# Voltage ratio of an octopole deflector without third and fifth harmonics

Eight electrodes around a round bore deflect an electron beam along $x$. With equal electrode widths and two voltage magnitudes $V_1$ and $V_2$, the ratio

$$\frac{V_2}{V_1}=\sqrt2-1$$

removes the third and the fifth harmonic of the deflecting potential together. The first harmonic that remains beside the wanted one is the seventh. The derivation below also gives, in closed form, the whole remaining error of the field averaged along $z$, and the voltage needed for a stated deflection.

## Premises and conventions

1. The bore is a circular cylinder of radius $R$ about the $z$ axis. Polar coordinates are $x=r\cos\theta$ and $y=r\sin\theta$.
2. Eight electrodes, each of angular width $\pi/4$, fill the circle. Their centres lie at $\theta_k=(2k+1)\pi/8$ with $k=0,\dots,7$. The gaps between them have zero width.
3. The electrodes occupy $-L/2<z<L/2$. On both sides the bore continues as a long grounded tube of the same radius, again with gaps of zero width. The tube is treated as infinite.
4. The fields are static, and the space charge of the beam is left out, so the potential $\Phi$ satisfies Laplace's equation in the bore.
5. The electron has charge $-e$ and enters parallel to the axis. Deflections are calculated to first order in the electrode voltages. No other field acts on the electron.

For deflection along $x$ the voltages are

| Electrode centres | Voltage |
|---|---|
| $\pm\pi/8$ | $+V_1$ |
| $\pm3\pi/8$ | $+V_2$ |
| $\pm5\pi/8$ | $-V_2$ |
| $\pm7\pi/8$ | $-V_1$ |

with $V_1>0$. The resulting function of angle on the electrode surface is called $V(\theta)$.

The "$n$th harmonic" means the part of the potential that varies as $\cos n\theta$. In a plane problem this part grows as $r^n$, and its field grows as $r^{n-1}$. The first harmonic is therefore a uniform field, and the seventh harmonic gives a field error that grows as $r^6$.

## Step 1: Reduce the deflector to a plane problem

A deflector of finite length has a three-dimensional field. To first order, however, the deflection depends on an integral of the field along a straight line parallel to the axis. This suggests the averaged potential

$$\psi(x,y)=\frac1L\int_{-\infty}^{\infty}\Phi(x,y,z)\,dz .$$

The integral converges. In the grounded tube, separation of variables gives terms proportional to $J_n(jr/R)\,e^{-j|z|/R}$, where $j$ is a positive zero of the Bessel function $J_n$. Each term decays exponentially with $|z|$, and so does its derivative.

Integrating Laplace's equation over $z$ gives

$$\frac{\partial^2\psi}{\partial x^2}+\frac{\partial^2\psi}{\partial y^2}
=-\frac1L\int_{-\infty}^{\infty}\frac{\partial^2\Phi}{\partial z^2}\,dz
=-\frac1L\left[\frac{\partial\Phi}{\partial z}\right]_{-\infty}^{\infty}=0 .$$

So $\psi$ satisfies Laplace's equation in two dimensions. On the wall, $\Phi$ equals $V(\theta)$ over the length $L$ and zero elsewhere. Hence

$$\psi(R,\theta)=V(\theta).$$

The averaged potential is thus the potential of an infinitely long deflector with the same voltages. The end fields are included in this statement, and no condition on $L/R$ was needed.

## Step 2: Expand the wall potential in harmonics

The voltage table has two symmetries.

- $V(-\theta)=V(\theta)$, so the Fourier series contains no sine terms.
- $V(\pi-\theta)=-V(\theta)$. Since $\cos n(\pi-\theta)=(-1)^n\cos n\theta$, the integral of $V\cos n\theta$ from $0$ to $\pi$ equals $-(-1)^n$ times itself. It vanishes for even $n$.

What remains is

$$V(\theta)=\sum_{n\ \mathrm{odd}}b_n\cos n\theta,\qquad
b_n=\frac1\pi\int_{-\pi}^{\pi}V(\theta)\cos n\theta\,d\theta .$$

For odd $n$ the four quadrants contribute equally, so

$$b_n=\frac4\pi\left[V_1\int_0^{\pi/4}\cos n\theta\,d\theta
+V_2\int_{\pi/4}^{\pi/2}\cos n\theta\,d\theta\right].$$

Both integrals are elementary:

$$b_n=\frac{4}{\pi n}S_n,\qquad
S_n=V_1\sin\frac{n\pi}{4}+V_2\left(\sin\frac{n\pi}{2}-\sin\frac{n\pi}{4}\right).$$

Write $s=1/\sqrt2$. The first four odd harmonics are

| $n$ | $\sin(n\pi/4)$ | $\sin(n\pi/2)$ | $S_n$ |
|---|---|---|---|
| 1 | $s$ | $1$ | $sV_1+(1-s)V_2$ |
| 3 | $s$ | $-1$ | $sV_1-(1+s)V_2$ |
| 5 | $-s$ | $1$ | $-sV_1+(1+s)V_2$ |
| 7 | $-s$ | $-1$ | $-sV_1-(1-s)V_2$ |

Both sines repeat when $n$ increases by 8, so $S_{n+8}=S_n$. These four rows therefore determine every odd harmonic.

## Step 3: Choose the ratio

The table shows that $S_5=-S_3$ for any two voltages. One condition therefore removes both harmonics:

$$sV_1-(1+s)V_2=0 .$$

Its solution is

$$\frac{V_2}{V_1}=\frac{s}{1+s}=\frac{1}{\sqrt2+1}=\sqrt2-1 .$$

The last step multiplies numerator and denominator by $\sqrt2-1$. The condition is linear in $V_2$ with the nonzero coefficient $-(1+s)$, so for given $V_1$ there is one solution.

The wanted harmonic must survive this choice. Insert the ratio into $S_1$:

$$\frac{S_1}{V_1}=s+(1-s)(\sqrt2-1)
=s+\sqrt2-1-1+s=2(\sqrt2-1).$$

Here $s\sqrt2=1$ and $2s=\sqrt2$ were used. The first harmonic has the amplitude

$$b_1=\frac{8(\sqrt2-1)}{\pi}\,V_1 ,$$

which is 1.055 times $V_1$. The table also gives $S_7=-S_1$, so

$$b_7=-\frac{b_1}{7}.$$

This is not zero. The seventh harmonic is the first error.

By the period of 8, the complete list is

$$b_n=\begin{cases}
+b_1/n, & n=1,9,17,\dots\\
-b_1/n, & n=7,15,23,\dots\\
0, & \text{all other } n .
\end{cases}$$

## Step 4: Interpret the ratio as a sampled cosine

The identity $\tan(\pi/8)=\sqrt2-1$ gives

$$\frac{V_2}{V_1}=\tan\frac{\pi}{8}
=\frac{\sin(\pi/8)}{\cos(\pi/8)}
=\frac{\cos(3\pi/8)}{\cos(\pi/8)} .$$

The two voltages are thus proportional to the cosines of their electrode centres. With the signs of the voltage table, all eight electrodes obey

$$V_k=U\cos\theta_k,\qquad U=\frac{V_1}{\cos(\pi/8)} .$$

Rotating this pattern by $\pi/2$ gives $V_k=U\sin\theta_k$, which deflects along $y$. Since Laplace's equation is linear, the two patterns may be added. Deflection in a direction $\varphi$ from the $x$ axis follows from

$$V_k=U(\cos\varphi\cos\theta_k+\sin\varphi\sin\theta_k)=U\cos(\theta_k-\varphi).$$

Both component patterns are free of the third and fifth harmonics, so their sum is free of them too. For a general direction the eight voltages no longer have two magnitudes; the cosine rule replaces the ratio.

## Step 5: Find the field inside the bore

A bounded solution of Laplace's equation in the disc with these wall values is

$$\psi(r,\theta)=\sum_{n\ \mathrm{odd}}b_n\left(\frac rR\right)^n\cos n\theta,\qquad r<R .$$

It is convenient to use the complex coordinate $\zeta=(x+iy)/R=\rho e^{i\theta}$, with $\rho=r/R$. Then $\psi$ is the real part of

$$w(\zeta)=\sum_{n\ \mathrm{odd}}b_n\zeta^n .$$

The Cauchy–Riemann equations turn the gradient into one complex derivative:

$$\frac{\partial\psi}{\partial x}-i\frac{\partial\psi}{\partial y}
=\frac1R\frac{dw}{d\zeta}
=\frac1R\sum_{n\ \mathrm{odd}}n\,b_n\,\zeta^{n-1}.$$

For the chosen ratio, $nb_n$ is $b_1$, $-b_1$ or zero. The sum becomes two geometric series, which converge for $\rho<1$:

$$\frac{dw}{d\zeta}=b_1\left[\sum_{m=0}^{\infty}\zeta^{8m}
-\sum_{m=0}^{\infty}\zeta^{8m+6}\right]
=b_1\,G(\zeta),\qquad
G(\zeta)=\frac{1-\zeta^6}{1-\zeta^8}.$$

On the axis $G=1$. The averaged electric field there is $-\partial\psi/\partial x=-b_1/R$. It points away from the positive electrodes, and the electron is pushed towards them.

The relative departure from the axial field is

$$G-1=\frac{-\zeta^6+\zeta^8}{1-\zeta^8}
=-\frac{\zeta^6(1-\zeta^2)}{1-\zeta^8}.$$

Its lowest power is $-\zeta^6$, which is the contribution of the seventh harmonic.

### The largest error at a given radius

At fixed $\rho$, the triangle inequality gives $|1-\zeta^2|\le1+\rho^2$ and $|1-\zeta^8|\ge1-\rho^8$. Therefore

$$|G-1|\le\epsilon(\rho),\qquad
\epsilon(\rho)=\frac{\rho^6(1+\rho^2)}{1-\rho^8}.$$

At $\theta=\pm\pi/2$ one has $\zeta^2=-\rho^2$ and $\zeta^8=\rho^8$. Both inequalities then become equalities, so $\epsilon(\rho)$ is the maximum on the circle. At these two points $G-1=+\epsilon$: the deflecting field is stronger than on the axis and has no $y$ component.

### The same bound for every direction

The $y$ pattern is the $x$ pattern rotated by $\pi/2$, so its complex potential is $w(-i\zeta)$. Its derivative is

$$-i\,b_1\,G(-i\zeta)=-i\,b_1\frac{1+\zeta^6}{1-\zeta^8},$$

because $(-i)^6=-1$ and $(-i)^8=1$. Adding the patterns with weights $\cos\varphi$ and $\sin\varphi$ gives

$$b_1\frac{\cos\varphi(1-\zeta^6)-i\sin\varphi(1+\zeta^6)}{1-\zeta^8}
=b_1\frac{e^{-i\varphi}-e^{i\varphi}\zeta^6}{1-\zeta^8}.$$

Subtract the axial value $b_1e^{-i\varphi}$. The remainder is

$$b_1\frac{-e^{i\varphi}\zeta^6+e^{-i\varphi}\zeta^8}{1-\zeta^8},$$

whose magnitude is at most $b_1\epsilon(\rho)$ by the same inequalities. The error bound is independent of the direction of deflection.

## Step 6: See what a wrong ratio does

Let the driver deliver the ratio $V_2/V_1=\sqrt2-1+\delta$. The rows of the harmonic table give

$$\frac{S_3}{V_1}=-(1+s)\delta,\qquad
\frac{S_1}{V_1}=2(\sqrt2-1)+(1-s)\delta .$$

The third harmonic contributes $3b_3\zeta^2$ to $dw/d\zeta$. Since $3b_3/b_1=S_3/S_1$, its magnitude relative to the axial field is

$$\epsilon_3(\rho)=\left|\frac{(1+s)\,\delta}{2(\sqrt2-1)+(1-s)\,\delta}\right|\rho^2 .$$

This term grows as $\rho^2$, while the error of the correct ratio starts with $\rho^6$. For any fixed nonzero $\delta$ with $S_1\ne0$, the third harmonic therefore dominates sufficiently close to the axis.

## Step 7: Convert voltage into deflection

Let the electron enter along the line $x=x_0$, $y=y_0$ with momentum $p$ and speed $v$. The transverse force is $e\,\partial\Phi/\partial x$. To first order in the voltages, the force may be evaluated on the undeflected line, with $dt=dz/v$ and transverse momentum $p\,dx/dz$. Thus

$$\frac{d^2x}{dz^2}=\frac{e}{pv}\frac{\partial\Phi}{\partial x}(x_0,y_0,z).$$

One integration over all $z$ gives the deflection angle

$$\alpha_x=\frac{eL}{pv}\frac{\partial\psi}{\partial x}(x_0,y_0).$$

The same step holds for $y$. Combining the two components with Step 5 yields, for the $x$ pattern,

$$\alpha_x-i\alpha_y=\alpha_0\,G(\zeta_0),\qquad
\alpha_0=\frac{eL\,b_1}{pvR}
=\frac{8(\sqrt2-1)}{\pi}\,\frac{eV_1L}{pvR},$$

where $\zeta_0=(x_0+iy_0)/R$. The relative error of the deflection is therefore the relative field error $G-1$.

A second integration gives the outgoing straight line

$$x-x_0=\alpha_x z-\frac{e}{pv}\int_{-\infty}^{\infty}z'\,
\frac{\partial\Phi}{\partial x}(x_0,y_0,z')\,dz' .$$

The wall potential is even in $z$, so $\Phi$ is even in $z$ and the last integral vanishes. Extended backwards, the outgoing line meets the incoming line at the centre of the deflector. At a distance $D$ beyond the centre, its displacement is $X=\alpha_xD$.

The product $pv$ needs relativistic mechanics. An electron accelerated from rest through a voltage $V_a$ to ground has kinetic energy $T=eV_a$ and total energy $E=T+mc^2$. With $p^2c^2=E^2-m^2c^4=T(T+2mc^2)$ and $v=pc^2/E$,

$$pv=\frac{p^2c^2}{E}=\frac{T(T+2mc^2)}{T+mc^2}.$$

Solving $X=\alpha_0D$ for the larger electrode voltage gives the design formula

$$V_1=\frac{\pi}{8(\sqrt2-1)}\,\frac{pv}{e}\,\frac{R}{L}\,\frac{X}{D}.$$

## Numerical illustration: a direct-write deflector

Take an accelerating voltage of 100 kV and a bore diameter of 6 mm, so that $R$ is 3.0 mm. The model deflector has an assumed length $L$ of 40 mm. The plane of interest lies an assumed distance $D$ of 150 mm beyond its centre. An axial electron is to be displaced by 0.1 mm in that plane.

**Voltages.** The formula for $pv$ gives 183.6 kV for $pv/e$. The required angle $X/D$ is 0.667 mrad. The design formula then gives

- $V_1$ = 8.705 V,
- $V_2=(\sqrt2-1)V_1$ = 3.606 V.

The electrodes centred at $\pm\pi/8$ receive $+V_1$ and those at $\pm3\pi/8$ receive $+V_2$. The opposite electrodes receive the negative values.

**Remaining error.** Let an electron enter 0.5 mm from the axis. Then $\rho$ is 0.167, and the largest relative error $\epsilon(\rho)$ is 2.20 × 10⁻⁵. Multiplied by the displacement $X$, this is 2.20 nm in the plane of interest. It is reached when the electron enters on the $y$ axis.

**Effect of a rounded ratio.** Suppose that the driver uses 0.41 for $V_2/V_1$, and that $V_1$ is readjusted to keep the axial displacement at 0.1 mm. At the same entry radius, the third harmonic alone now contributes 24.2 nm. This exceeds 2.20 nm, the largest error of the correctly set deflector at this entry radius.

The third harmonic due to the rounded ratio 0.41 is compared with the largest error of the correct ratio in the plot, for entry at different distances from the axis, with the axial displacement held at 0.1 mm and the bore radius at 3.0 mm. The third harmonic is the larger of the two up to an entry distance of about 0.90 mm; farther out, the steeper error of the correct ratio exceeds it.

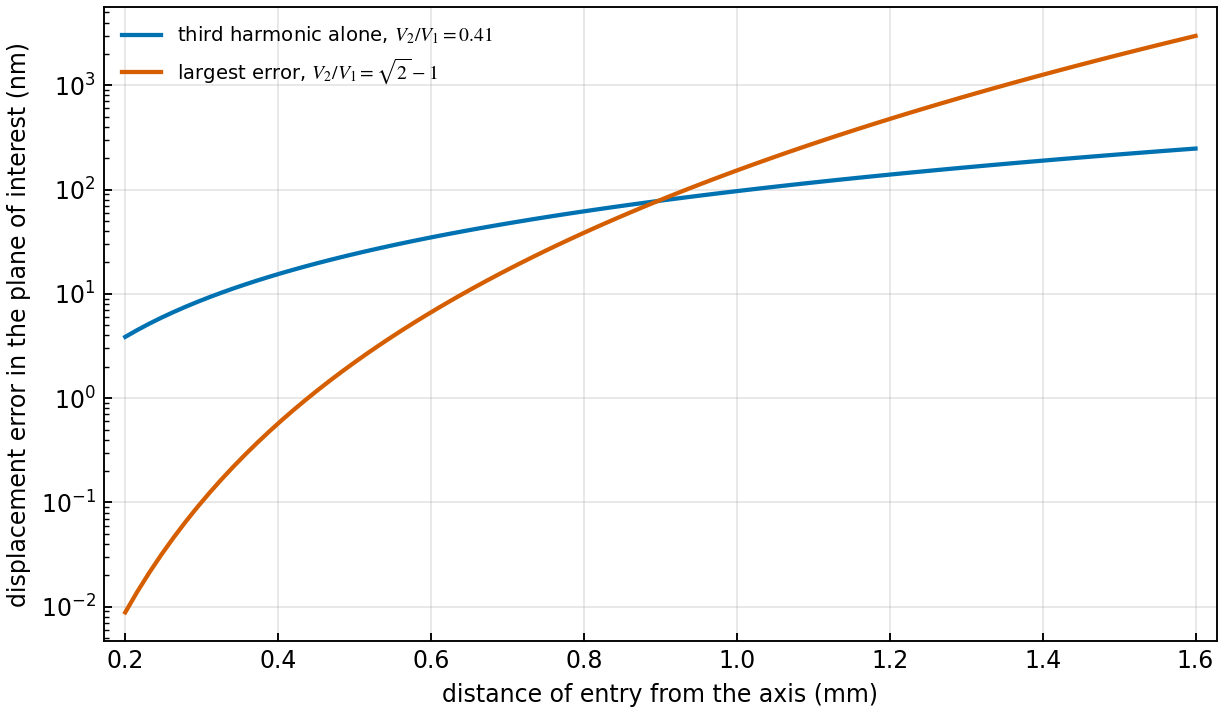

